Dear colleague,

I represent your SF₆ reactor of 10 litres at 100 mTorr and 200 W by a uniform model of an electronegative discharge. At fixed volume, composition and gas temperature, the electronegativity α = n₋/n_e of this model scales approximately as pressure times P^(−1/2) inside a finite window of power. Below I derive that law, its corrections and the edges of the window. The numbers use assumed coefficients for a model electronegative gas, so they belong to the model and not to SF₆.

1. PREMISES AND BALANCES

The densities are uniform in the volume V. There is one singly charged positive ion, with n₊ = n_e + n₋, and one singly charged negative ion. Negative ions are made by attachment and removed by recombination alone. Positive ions also reach the wall, at a frequency ν per ion, and electrons reach it at the same total rate. P is the absorbed power. E_c, in volts, is the whole collisional energy loss of the electrons per electron-ion pair created, and E_w, in volts, is the energy carried to the wall per pair lost there. The steady state then obeys

negative ions: K_att n_g n_e = K_rec n₊ n₋
positive ions: K_iz n_g n_e = K_rec n₊ n₋ + ν n₊
power: P = e V (E_c K_iz n_g n_e + E_w ν n₊)

Set ν = 0. The first two lines give K_iz(T_e) = K_att(T_e), which fixes T_e independently of P and n_g. The third gives n_e = P/(e E_c K_iz n_g V). Since n₊ n₋ = α(1 + α) n_e², the first line becomes α(1 + α) = K_att n_g/(K_rec n_e). For α ≫ 1 the left side is α², and α tends to

α₀ = n_g K_iz √(e E_c V/(K_rec P)).

With n_g = p/(k_B T_g), fixed composition, fixed gas temperature T_g and fixed V, this is α₀ ∝ p P^(−1/2).

For the corrections I take K_att = K_a and E_c as constants, and K_iz = k₁ exp(−E₁/T_e) with T_e in volts and k₁ > K_a. From here on α₀ is evaluated with K_iz = K_a.

2. DIMENSIONAL ANALYSIS

Define the attachment frequency A = K_a n_g, the rate density R = P/(e E_c V) and the energy factor ε = 1 + E_w/E_c. Subtracting the ion balances gives K_iz n_g = A + ν(1 + α). The power balance then reads

R = n_e [A + εν(1 + α)].

So α depends on four quantities: R (m⁻³ s⁻¹), K_rec (m³ s⁻¹), A (s⁻¹) and εν (s⁻¹). They contain two independent dimensions, length and time, which leaves two groups:

α₀ = A/√(K_rec R) and εν/√(K_rec R).

Their product is G = ενA/(K_rec R). Inserting n_e into α(1 + α) = A/(K_rec n_e) gives

α(1 + α) = α₀² + G(1 + α),

whose positive root is

α = (G − 1)/2 + √(α₀² + (G + 1)²/4).

Dividing the equation by 1 + α gives the equivalent form α = G + α₀²/(1 + α), which is handy when G leads.

The ratio of wall loss to recombination loss of positive ions is β = ν(1 + α)/A. It also sets the other two unknowns:

K_iz/K_a = 1 + β and n_e = (R/A)/(1 + εβ).

With T* = E₁/ln(k₁/K_a), the first relation gives T_e ≈ T* + β T*²/E₁ for β ≪ 1. A finite T_e requires β < k₁/K_a − 1.

3. POWER

Both α₀² and G are proportional to 1/P. Three regimes follow from the root.

Middle power, α₀ ≫ 1 and G ≪ α₀. Expanding the square root gives
α ≈ α₀ + (G − 1)/2 + (G + 1)²/(8α₀).
The term G/2 comes from wall loss. The term −1/2 comes from the electrons' share of the negative charge.

High power, α₀² ≪ 1 and G ≪ 1. Expanding in 1/P gives
α ≈ (α₀² + G)(1 − α₀²),
so α falls as 1/P. Here β tends to ν/A. More power therefore does not remove the wall loss, and recombination dominates at high power only if ν ≪ A.

Low power, G ≫ α₀ and G ≫ 1. Putting α ≈ G into the last term of α = G + α₀²/(1 + α) gives
α ≈ G + A/(εν),
so α rises as 1/P when P falls, with a constant as its leading correction.

The edges of the middle regime are the powers at which G = α₀ and α₀ = 1:

P_low = e E_c V (εν)²/K_rec
P_high = e E_c V A²/K_rec

Their ratio is P_high/P_low = (A/εν)², so a wide window needs A ≫ εν. At the geometric mean of the two edges G = 1, and the root reduces to α = √(1 + α₀²): the two parts of the first correction cancel there.

Differentiating the quadratic equation gives the slope that a power scan would show in this model:

d ln α/d ln P = −(1 + α)/(1 + 2α − G).

It tends to −1 at both ends. In the window it is −(1/2)[1 + (1 + G)/(2α₀)] to first order in 1/α₀. Since (1 + G)/α₀ is smallest at G = 1, the slope comes closest to −1/2 at the geometric mean, to this order.

4. PRESSURE

I take T_g and P fixed and the wall loss diffusive, ν ∝ 1/p. Then α₀ ∝ p, while G does not depend on p.

High pressure, α₀ ≫ 1 + G: α ≈ α₀ + (G − 1)/2. The correction is a constant offset, so a plot of α against p is a straight line that misses the origin unless G = 1.

Low pressure, α₀ ≪ 1 + G: α ≈ G + α₀²/(1 + G). The electronegativity levels off at G, with a correction proportional to p².

For G > 1 the two leading forms cross at α₀ = G, which is the pressure p G/α₀, with p, G and α₀ taken at the operating point. The slope is

d ln α/d ln p = 2α₀²/[α(1 + 2α − G)].

5. THE OTHER PARAMETERS

Recombination coefficient. K_rec enters α only through the product K_rec P. Its regimes and corrections are those of power, with small K_rec on the low-power side.

Wall frequency. For small ν and α₀ ≫ 1 the correction to α is G/2, linear in ν. For large ν, α ≈ G + α₀²/G, which grows linearly in ν. The crossover G = α₀ lies at ν = √(K_rec R)/ε. Because ν enters α as εν, a larger E_w acts on α as a larger ν does.

Attachment coefficient, at fixed ν and n_g. For small K_a, α ≈ G + α₀², where G ∝ K_a leads and α₀² ∝ K_a² corrects it. These terms are equal at A = εν. For large K_a, put S = √(α₀² + G²/4). Then α ≈ G/2 + S − 1/2 + G/(4S), where the first two terms are linear in K_a and the last two are constant. The value α₀ = 1 is reached at A = √(K_rec R).

Volume, at fixed P, p and shape, with diffusive ν ∝ V^(−2/3). Now α₀² ∝ V and G ∝ V^(1/3). For large V, α ≈ α₀ + (G − 1)/2, and G/α₀ falls as V^(−1/6). For small V, α ≈ G + α₀², and G leads. If G < 1 where α₀ = 1, as for the values in section 6, the crossovers are α₀ = 1 and α₀² = G.

Energy cost. α₀² ∝ E_c and G ∝ E_c + E_w. For E_c ≫ E_w both grow in proportion to E_c, which repeats the approach to low power. For E_c → 0, G tends to the constant G_w = νA e E_w V/(K_rec P), and α ≈ G + α₀²/(1 + G). The factor E_c + E_w changes its behaviour at E_c = E_w.

6. NUMBERS FOR YOUR REACTOR

Assumed model parameters:
T_g = 300 K
K_a = 2 × 10⁻¹⁰ cm³/s
k₁ = 10⁻⁷ cm³/s
E₁ = 16 V
K_rec = 10⁻⁷ cm³/s
E_c = 100 V
E_w = 20 V
ν = 1000 s⁻¹ at the operating point

They give n_g = 3.22 × 10¹⁵ cm⁻³, A = 6.44 × 10⁵ s⁻¹ and the groups α₀ = 57.6 and G = 6.19.

Quantity: leading law / full model
α: 57.6 / 60.3
n_e (cm⁻³): 1.94 × 10⁹ / 1.74 × 10⁹
T_e (V): 2.57 / 2.61

The wall-to-recombination ratio is β = 0.0953. The full α exceeds α₀ by 4.7 percent, because G > 1 here.

A power scan at fixed composition, pressure and ν gives

P (W): α₀ / α / slope d ln α/d ln P
20: 182 / 215 / −0.585
200: 57.6 / 60.3 / −0.531
2000: 18.2 / 18.0 / −0.522

The window runs from P_low = 2.31 W to P_high = 6.64 × 10⁵ W, with its geometric mean at 1240 W. Your 200 W lies inside it, on the side where wall loss gives the larger part of the first correction.

Well inside the window the full α runs close to the straight line of α₀ ∝ P^(−1/2); beyond the edges it becomes steeper, rising above the line at low power and dropping below it at high power. Both are plotted against the absorbed power at 100 mTorr, 10 litres and ν = 1000 s⁻¹, with the other model parameters as listed above, and the vertical lines mark P_low and P_high.

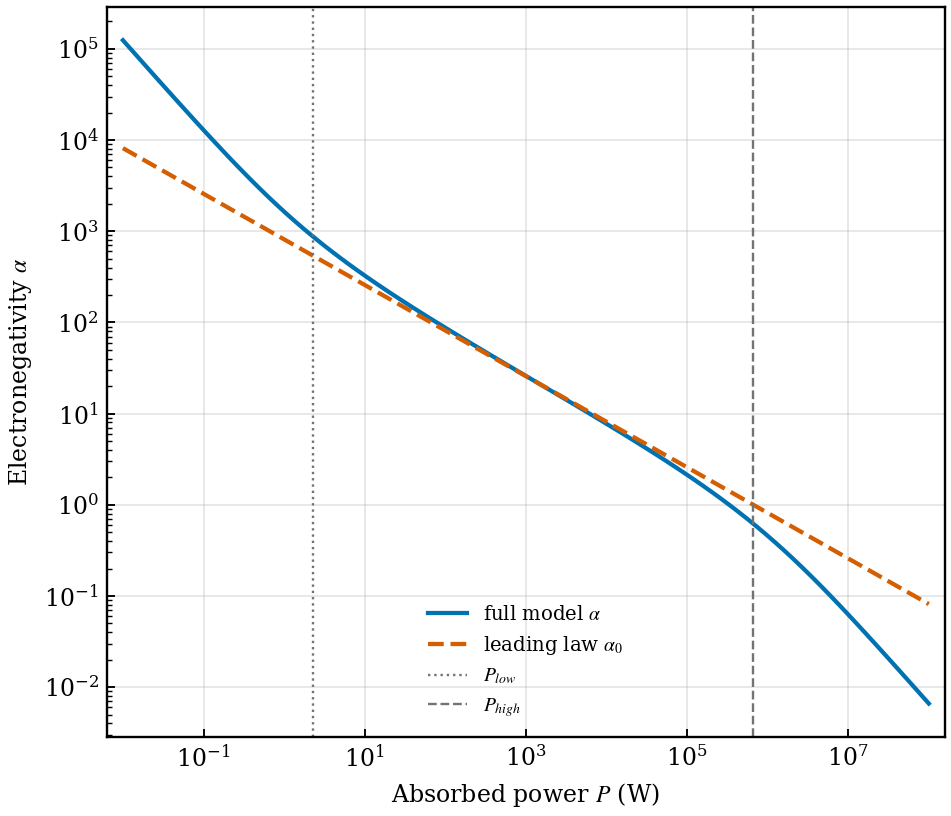

For a pressure scan with ν ∝ 1/p, the local slope d ln α/d ln p is 0.953 at 100 mTorr. The crossover to the plateau α = G lies at 10.7 mTorr. Setting α = G in the condition for a finite T_e gives a lower bound of 0.47 mTorr for the plateau.

The remaining crossovers are, with the other parameters at their operating values, except that ν ∝ V^(−2/3) when V is varied:
G = α₀ at ν = 9310 s⁻¹
A = εν at K_a = 3.73 × 10⁻¹³ cm³/s
α₀ = 1 at K_a = 3.47 × 10⁻¹² cm³/s
α₀ = 1 at V = 3.01 cm³
α₀² = G at V = 0.805 cm³
K_rec window from 1.15 × 10⁻⁹ to 3.32 × 10⁻⁴ cm³/s

To test the scaling in the model's terms, scan the power first at fixed composition. A slope near −1/2 places you in the window. A slope near −1 places you outside it, and the value of α then tells the side: α ≫ 1 at low power, α ≪ 1 at high power.